# Forces on a geometry-tuned surface: a model of LiF inferred at its crossing

## The tuned gradient

Let $E(\omega,R)$ be the self-consistent energy of a diatomic molecule of bond length $R$, computed with a range-separated hybrid of range parameter $\omega$. Let $E^+$ be the energy of the cation at the same $\omega$ and $R$, $I=E^+-E$ the ionization energy, and $\varepsilon_H$ the level of the highest occupied orbital (HOMO). Tuning selects $\omega^*(R)$ as a root of $D=\varepsilon_H+I$. The tuned surface is $\mathcal E(R)=E(\omega^*(R),R)$, and the force along the bond is $-d\mathcal E/dR$.

Subscripts on $E$ and $D$ denote partial derivatives with the orbitals relaxed. Where both functions are smooth and $D_\omega\neq0$, the implicit function theorem gives $d\omega^*/dR=-D_R/D_\omega$, so

$$\frac{d\mathcal E}{dR}=E_R+X,\qquad X=-E_\omega\frac{D_R}{D_\omega}.\tag{1}$$

**Orbital response.** Write the energy before optimization as $W(\kappa,f;\omega,R)$, with non-redundant orbital parameters $\kappa$ and occupation $f$ of a non-degenerate, canonical HOMO. Since $W_\kappa=0$ at self-consistency, $E_x=W_x$ for $x=\omega$ or $R$, and likewise for the cation. By Janak's theorem $\varepsilon_H=W_f$, which need not be stationary in $\kappa$. For an invertible Hessian, differentiating $W_\kappa=0$ gives $\partial\kappa/\partial x=-W_{\kappa\kappa}^{-1}W_{\kappa x}$, hence

$$\frac{\partial\varepsilon_H}{\partial x}=W_{fx}-W_{f\kappa}W_{\kappa\kappa}^{-1}W_{\kappa x}.\tag{2}$$

The response of the orbitals thus enters $X$ through both $D_R$ and $D_\omega$.

**Folds.** Suppose $D=D_\omega=0$ at $(\omega_0,R_0)$, with $D_R$, $D_{\omega\omega}$ and $E_\omega$ nonzero there. To leading order $(\omega^*-\omega_0)^2=-2D_R(R-R_0)/D_{\omega\omega}$. Two roots merge at $R_0$, and $X$ diverges as $|R-R_0|^{-1/2}$ while $\mathcal E$ stays finite.

**Switches.** Let $E$ stay smooth while the two highest occupied levels, or the two lowest cation states, cross. Then $D$ is continuous but has a kink. If $D_\omega$ has the same sign on both sides, $\omega^*$ and $\mathcal E$ are continuous, and the gradient jumps by $-E_\omega$ times the jump of $D_R/D_\omega$. If a switch makes $D$ itself discontinuous, so that the root jumps from $\omega_-$ to $\omega_+$, the energy steps by $E(\omega_+,R)-E(\omega_-,R)$.

## A two-site model

We assume the following model of LiF; all results below are the model's. The HOMO holds one active electron, shared between a Li orbital (site 1) and an F orbital (site 2) with populations $n_{1,2}=f(1\mp s)/2$. The polarization $s$ is the single orbital parameter: $s=-1$ is covalent and $s=+1$ is ionic. The energy is

$$W=\sum_{i=1}^2\left[h_in_i+\tfrac12c_in_i(n_i-1)\right]-2t\sqrt{n_1n_2}.$$

Here $h_1$ is constant and $t>0$ is a constant coupling. The ionic configuration lies above the covalent one by

$$h_2-h_1=\Delta(R)=k\left(\frac1{R_x}-\frac1R\right),\qquad k=\frac{e^2}{4\pi\varepsilon_0},$$

so the two cross at $R_x$, and $\Delta'=k/R^2$. The curvatures $c_{1,2}=\gamma(\bar\omega\mp\delta-\omega)$, with $\gamma,\delta>0$, describe a self-interaction error that vanishes at a different $\omega$ on each site. The five unknowns are $R_x$, $\bar\omega$, $t$, $\delta$ and $\gamma$.

The cation has $f=0$ and zero energy, so $I=-E$. For $f=1$, with $U=\gamma(\bar\omega-\omega)$,

$$W=h_1+\frac{\Delta}{2}(1+s)-t\sqrt{1-s^2}-\frac U4(1-s^2).$$

Terms linear in $f$ cancel in $D=W_f-W$, leaving

$$D=\tfrac12\sum_i c_in_i^2=\tfrac14\left[U(1+s^2)+2\gamma\delta s\right].$$

Define $\lambda=\gamma\delta/t$. The conditions $D=0$ and $W_s=0$ give the tuned curve with $s$ as its parameter:

$$\omega^*=\bar\omega+\frac{2\delta s}{1+s^2},\qquad \frac{\Delta}{t}=-\frac{2s}{\sqrt{1-s^2}}+\frac{2\lambda s^2}{1+s^2}.\tag{3}$$

The Hessian is $K=W_{ss}=t(1-s^2)^{-3/2}+U/2$. By (3), $|U|\le\lambda t$ at any tuned $\omega$. For $\lambda<2$, therefore, $W$ is convex in $s$ and the stationary point is its minimum.

The responses are $\partial s/\partial R=-\tfrac12\Delta'/K$ and $\partial s/\partial\omega=\tfrac12\gamma s/K$. At fixed $s$, $D$ does not depend on $R$, so the whole of $D_R$ is orbital response. On the tuned curve,

$$D_R=-\frac{\lambda t\Delta'(1-s^2)}{4K(1+s^2)},\qquad D_\omega=-\frac{\gamma t(1+s^2)(1-\lambda g)}{4K(1-s^2)^{3/2}},\qquad g=\frac{2s(1-s^2)^{3/2}}{(1+s^2)^2}.$$

With $E_\omega=\gamma(1-s^2)/4$, the two terms of (1) become

$$E_R=\frac{\Delta'}{2}(1+s),\qquad X=-\frac{\lambda\Delta'(1-s^2)^{7/2}}{4(1+s^2)^2(1-\lambda g)}.\tag{4}$$

Since $dg/ds=2\sqrt{1-s^2}\,(1-7s^2)/(1+s^2)^3$, the function $g$ has its maximum $3\sqrt6/16$ at $s_c=1/\sqrt7$. For $\lambda$ above $\lambda_c=16/(3\sqrt6)$ = 2.18, the factor $1-\lambda g$ has two zeros, at which $X$ diverges. Below $\lambda_c$, the derivative of (3), $d\Delta/ds=-2t(1-\lambda g)(1-s^2)^{-3/2}$, is negative throughout, so $s$ falls monotonically as $R$ grows.

## The inverse problem

The following data, made for this exercise, stand for a tuned calculation at the bond length where the two populations are equal. Their errors are taken as independent. The derivatives are taken along the tuned curve.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Bond length (Å) | 7.20 | 0.01 |
| $\omega^*$ (Å⁻¹) | 0.700 | 0.002 |
| $p=ds/dR$ (Å⁻¹) | -0.93 | 0.01 |
| $v=d\omega^*/dR$ (Å⁻²) | -0.250 | 0.005 |
| $G=d\mathcal E/dR$ (eV/Å) | 0.014 | 0.002 |

**Problem.** Find the parameters and their uncertainties. Decide whether the tuned surface has a fold, and whether the force changes sign near the crossing.

**Solution.** At $s=0$, (3) gives $\Delta=0$ and $\omega^*=\bar\omega$, so the first two entries are $R_x$ and $\bar\omega$. They fix $\Delta'_x=k/R_x^2$ = 0.278 eV/Å. Differentiating (3) and evaluating (4) at $s=0$,

$$p=-\frac{\Delta'_x}{2t},\qquad v=2\delta p,\qquad G=\Delta'_x\left(\frac12-\frac\lambda4\right).$$

These relations invert to

$$t=-\frac{\Delta'_x}{2p},\qquad \delta=\frac{v}{2p},\qquad \lambda=2-\frac{4G}{\Delta'_x},\qquad \gamma=\frac{4G-2\Delta'_x}{v}.\tag{5}$$

Thus $\lambda$ is measured by how far $G$ falls below the fixed-$\omega$ gradient $\Delta'_x/2$.

## How the errors carry through

To first order, a function $y$ of independent data $x_j$ has variance $\sigma_y^2=\sum_j(\partial y/\partial x_j)^2\sigma_j^2$. With $d\Delta'_x/\Delta'_x=-2(dR_x/R_x)$ and $\eta=\sigma_{R_x}/R_x$, (5) yields

$$\frac{\sigma_t^2}{t^2}=4\eta^2+\frac{\sigma_p^2}{p^2},\qquad \frac{\sigma_\delta^2}{\delta^2}=\frac{\sigma_v^2}{v^2}+\frac{\sigma_p^2}{p^2},$$

$$\sigma_\gamma^2=\frac{16\sigma_G^2+16(\Delta'_x\eta)^2+\gamma^2\sigma_v^2}{v^2},\qquad \sigma_\lambda^2=\frac{16\left(\sigma_G^2+4G^2\eta^2\right)}{(\Delta'_x)^2}.$$

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $t$ (eV) | 0.1493 | 0.0017 |
| $\delta$ (Å⁻¹) | 0.134 | 0.003 |
| $\gamma$ (eV Å) | 2.00 | 0.05 |
| $\lambda$ | 1.798 | 0.029 |

The errors of $t$, $\delta$ and $\gamma$ are correlated, and those of $p$ and $v$ cancel in $\lambda=\gamma\delta/t$. The inferred $\lambda$ satisfies the convexity premise $\lambda<2$. It lies 13 standard uncertainties below $\lambda_c$, so the inferred surface has no fold.

## Forces near the crossing

Equations (3) and (4) now predict the gradients, in eV/Å, at other geometries:

| $s$ | $R$ (Å) | $E_R$ | $X$ | $d\mathcal E/dR$ |
|---|---|---|---|---|
| $1/2$ | 6.97 | 0.222 | -0.123 | 0.099 |
| $1/\sqrt7$ | 7.01 | 0.202 | -0.338 | -0.136 |
| $0$ | 7.20 | 0.139 | -0.125 | 0.014 |
| $-1/2$ | 8.37 | 0.051 | -0.012 | 0.039 |

The force is repulsive where $\rho=-X/E_R$ exceeds 1. At given $s$, this ratio depends on $\lambda$ alone, through the factor $\lambda/(1-\lambda g)$. Its logarithmic derivative gives

$$\frac{\sigma_\rho}{\rho}=\frac{1}{1-\lambda g}\,\frac{\sigma_\lambda}{\lambda}.$$

For $s>0$, the denominator that enlarges $\rho$ also enlarges the relative error of $\rho$, most strongly at $s_c$, where the factor is 5.7. There an uncertainty of 1.6% in $\lambda$ becomes 9.2% in $\rho$, and $\rho$ = 1.67 ± 0.15. This exceeds 1 by more than three standard uncertainties.

With increasing $R$, the tuned gradient in the table is positive, negative and positive again. The tuned surface therefore has a local maximum followed by a local minimum between 6.97 and 7.20 Å. By (4), $E_R>0$, so every fixed-$\omega$ surface of the model rises monotonically: the well at the crossing is created by the variation of $\omega^*$ with geometry.

The plot below shows the two terms of (4) and their sum $d\mathcal E/dR$ against $R$ for the inferred parameters, with $\lambda$ = 1.798 and $t$ = 0.1493 eV. The term $E_R$ stays positive, while $X$ has a sharp but finite dip near $R$ = 7.01 Å, where $s=s_c$ and $1-\lambda g$ is smallest. The dip pulls the sum below zero: the left zero is the local maximum of the tuned surface, and the right zero, just short of $R_x$, is its local minimum.

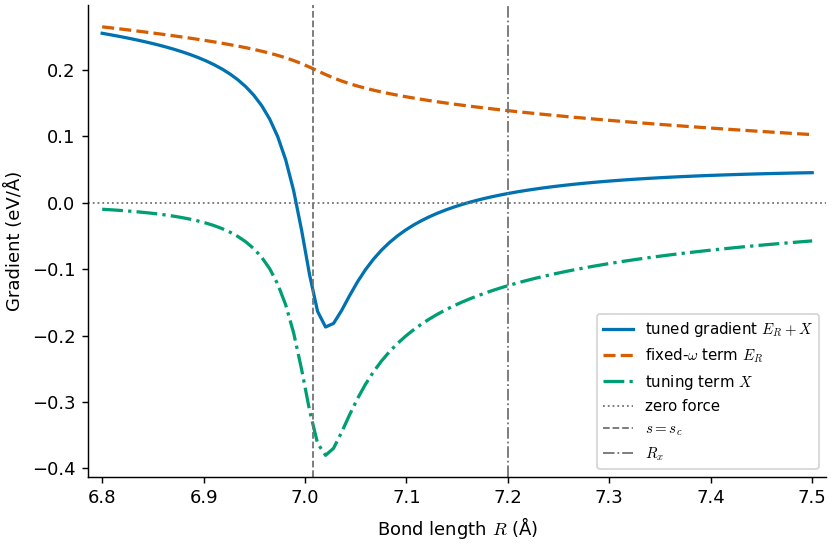

